When electrons repel: the independence assumption behind the number variance of a band

The result under inspection

Let a conduction band exchange electrons and energy with a reservoir at temperature T and chemical potential μ. Let j label the one-electron states, spin included, with energies E_j and mean occupancies f_j = 1/(exp[(E_j − μ)/kT] + 1), where k is Boltzmann's constant. The variance of the electron number N is

⟨δN²⟩ = kT ∂⟨N⟩/∂μ = Σ_j f_j(1 − f_j).

For a parabolic band in three dimensions, measure μ from the band edge by η = (μ − E_c)/kT. Write F_j(η) for the Fermi-Dirac integral normalised by 1/Γ(j+1), and N_c for the effective density of states. Then the density is n = N_c F_{1/2}(η), and dF_{1/2}/dη = F_{−1/2}, so

⟨δN²⟩/⟨N⟩ = s, with s = F_{−1/2}(η)/F_{1/2}(η).

For η → −∞ both integrals approach exp(η), and s → 1. For η → +∞ they approach η^{1/2}/Γ(3/2) and η^{3/2}/Γ(5/2), which gives s → 3/(2η) = 3kT/(2E_F), with the Fermi energy E_F measured from the band edge.

Pause and predict. The first line contains two equals signs. Suppose the electrons repel one another. Which of the two equalities survives?

Where independence enters

Test them on the smallest case: two states of equal energy E, with an extra energy v when both are filled. Put a = exp[(μ − E)/kT] and b = exp(−v/kT). The grand partition function is

Z = 1 + 2a + a²b.

The mean number is ⟨N⟩ = (2a + 2a²b)/Z, and each state has occupancy f = ⟨N⟩/2. Since kT ∂/∂μ is the same operation as a ∂/∂a, the variance becomes

⟨δN²⟩ = kT ∂⟨N⟩/∂μ = 2f(1 − f) − 2a²(1 − b)/Z².

The first equality has survived: it follows from the weight exp(μN/kT), whatever the energy of the configuration. The second has acquired an extra term. That term vanishes for v = 0 and is negative for v > 0, so repulsion lowers the variance below the sum over f(1 − f).

The assumption is therefore that the energy of a state does not depend on how many other states are filled. It enters at the second equals sign, where ∂⟨N⟩/∂μ is taken with every E_j held fixed.

The system and its premises

Now drop the assumption for electrons in n-type silicon. Count the electrons in a flat slab of thickness L and area A, which is an imagined region inside a larger crystal. The crystal continues on both sides and supplies the electrons that enter the slab. The premises are these:

1. The donors are ionised and fixed, and their charge is smeared into a uniform background that neutralises the mean electron density n₀.
2. The slab is so wide that densities and potentials depend on the coordinate z across it alone.
3. The electron density at z depends on μ minus the local band-edge energy at z, and the count N in the slab is treated as a classical variable.
4. Each electron feels the average electrostatic potential of the others (mean field).

Step 1: turn the variance into a response

Lower the energy of every electron inside the slab by a small amount w. The statistical weight gains a factor exp(wN/kT), so

⟨δN²⟩ = kT d⟨N⟩/dw at w = 0.

This is the surviving equality, with w acting as a chemical potential that is raised in the slab alone. The variance now follows from a simpler question: how many electrons does the slab gain when its energy is lowered by w?

Pause and predict. The slab attracts electrons and becomes negatively charged. Does this charge help or hinder the arrival of more electrons?

Step 2: write the response with the charge included

It hinders them. Let U(z) be the electrostatic energy that the redistributed charge gives to one electron. The local density follows μ minus the band edge, and ∂n/∂μ = s n₀/kT, so to first order

δn(z) = (s n₀/kT)[w(z) − U(z)],

where w(z) equals w inside the slab and zero outside.

Setting U = 0 restores independent electrons. The slab then gains A L s n₀ w/kT electrons, and Step 1 returns ⟨δN²⟩ = s⟨N⟩, with ⟨N⟩ = n₀AL. The whole correction sits in U.

Let q > 0 be the elementary charge and ε the permittivity, in SI units. Poisson's equation for the electron energy is U″ = −q²δn/ε. Inserting δn gives

U″ = κ²[U − w(z)], κ² = q² s n₀/(ε kT).

The length λ = 1/κ is the screening length.

Step 3: solve for U

Put z = 0 at the middle of the slab. The solution must be even in z, vanish far away, and be continuous with its slope at z = ±L/2. Try

inside: U = w[1 − B cosh(κz)],
outside: U = w C exp[−κ(|z| − L/2)].

Continuity of U requires 1 − B cosh(κL/2) = C. Continuity of the slope requires B sinh(κL/2) = C. Adding B sinh(κL/2) to B cosh(κL/2) gives B exp(κL/2) = 1, hence

B = exp(−κL/2), C = [1 − exp(−κL)]/2.

The effective attraction inside the slab is w − U = w exp(−κL/2) cosh(κz). Its integral across the slab is w[1 − exp(−κL)]/κ. Multiply by A s n₀/kT to obtain the gain in electrons, then use Step 1:

⟨δN²⟩ = s⟨N⟩ [1 − exp(−x)]/x, x = L/λ.

A check on charge: outside the slab δn is negative, and the integral of U over the two outer regions is 2wC/κ = w[1 − exp(−κL)]/κ. The outer regions lose as many electrons as the slab gains, so the crystal as a whole stays neutral.

Step 4: extract the first correction

Pause and predict. The Coulomb energy of two electrons is proportional to q². Will the first correction to the variance also be proportional to q²?

Expand for a slab thin against λ:

⟨δN²⟩ = s⟨N⟩ [1 − x/2 + x²/6 − …].

The first correction is −x/2 = −L/(2λ). Since 1/λ is proportional to q, the correction is proportional to q and not to q².

A direct estimate shows why. To lowest order the slab gains s n₀Lw/kT electrons per unit area. Their charge sends a field of magnitude q s n₀Lw/(2εkT) out of each face. The compensating charge outside makes this field decay as exp(−distance/λ), so the energy of an electron in the slab rises by the field times qλ:

U = q² s n₀ L w λ/(2εkT) = w κ²Lλ/2 = w x/2.

The factor q² is there, but it is multiplied by the distance λ over which the field extends, and λ is proportional to 1/q. One power of q remains.

Step 5: put in the numbers

Take n₀ = 10¹⁶ cm⁻³ and T = 300 K. The static dielectric constant is 11.7 (compiled value at 300 K, Ioffe Institute). For the band, use an assumed effective density of states N_c = 3 × 10¹⁹ cm⁻³. The numbers below belong to this model.

First find s. Solving N_c F_{1/2}(η) = n₀ gives η = −8.01, and from it 1 − s = 1.18 × 10⁻⁴. This is the reduction of the variance by Fermi statistics.

Next find the screening length: λ = 40.9 nm.

Choose a slab of thickness L = 20 nm and a square area with sides of 10000 nm. The sides are more than a hundred times λ, in keeping with premise 2. The mean number of electrons is ⟨N⟩ = 20000, and x = 0.489.

Pause and predict. Which lowers the variance more in this slab, the Pauli principle or the Coulomb repulsion?

The first Coulomb correction is x/2, a reduction of 24.5 percent. It is more than a thousand times the reduction 1 − s from Fermi statistics. The full expression [1 − exp(−x)]/x gives a reduction of 20.9 percent, so the first term alone overstates the loss, as the positive sign of x²/6 suggests.

In terms of the standard deviation of the electron count:

independent electrons: 141 electrons
with the full mean-field response: 126 electrons

Step 6: let the slab grow

Pause and predict. For independent electrons the variance is proportional to L. What happens to the variance with repulsion when L becomes much larger than λ?

Insert ⟨N⟩ = n₀AL into the full expression. The factor L cancels:

⟨δN²⟩ = s n₀ A λ [1 − exp(−L/λ)].

For L ≫ λ the variance stops growing and approaches s n₀Aλ. It is then proportional to the area of the slab and no longer to its volume.

Slab thickness L is varied in the figure, with n₀ = 10¹⁶ cm⁻³, T = 300 K and a square area with sides of 10000 nm held fixed. In thin slabs the variance with repulsion stays close to the line for independent electrons; in thick slabs it levels off at s n₀Aλ. The two limiting lines cross at L = λ = 40.9 nm.

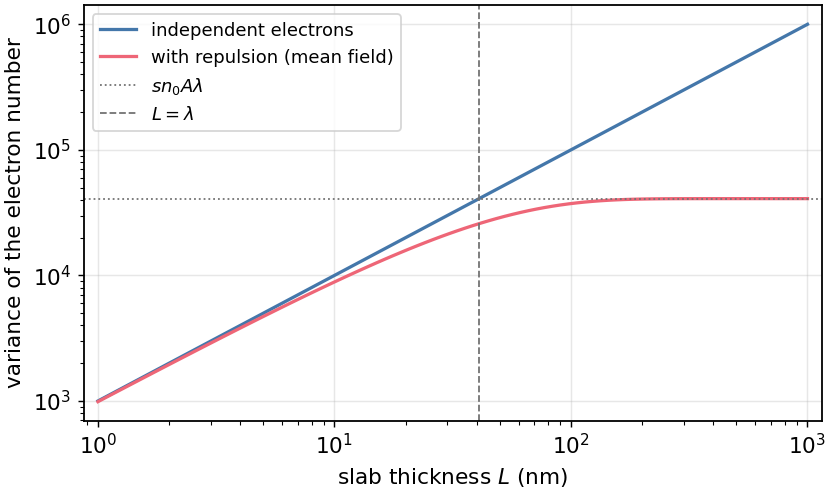

At L = 1000 nm, with the same density and temperature, the variance is 4.09 percent of the value for independent electrons. The expansion in x has no use here, since x = 24.5; the full expression replaces it.

Two questions to close

Question 1. Keep the electrons non-degenerate, with s = 1, and raise n₀ fourfold at fixed T and L. What happens to the first correction?

Answer. κ is proportional to the square root of n₀, so λ is halved and L/(2λ) doubles.

Question 2. Make the electrons strongly degenerate at fixed density, so that s = 3kT/(2E_F). Does the relative correction L/(2λ) still depend on temperature?

Answer. Insert s into κ²:

κ² = 3q²n₀/(2εE_F).

The temperature has cancelled. With E_F fixed by the density and ε held constant, the relative correction is independent of T, while the variance itself remains proportional to T through the factor s.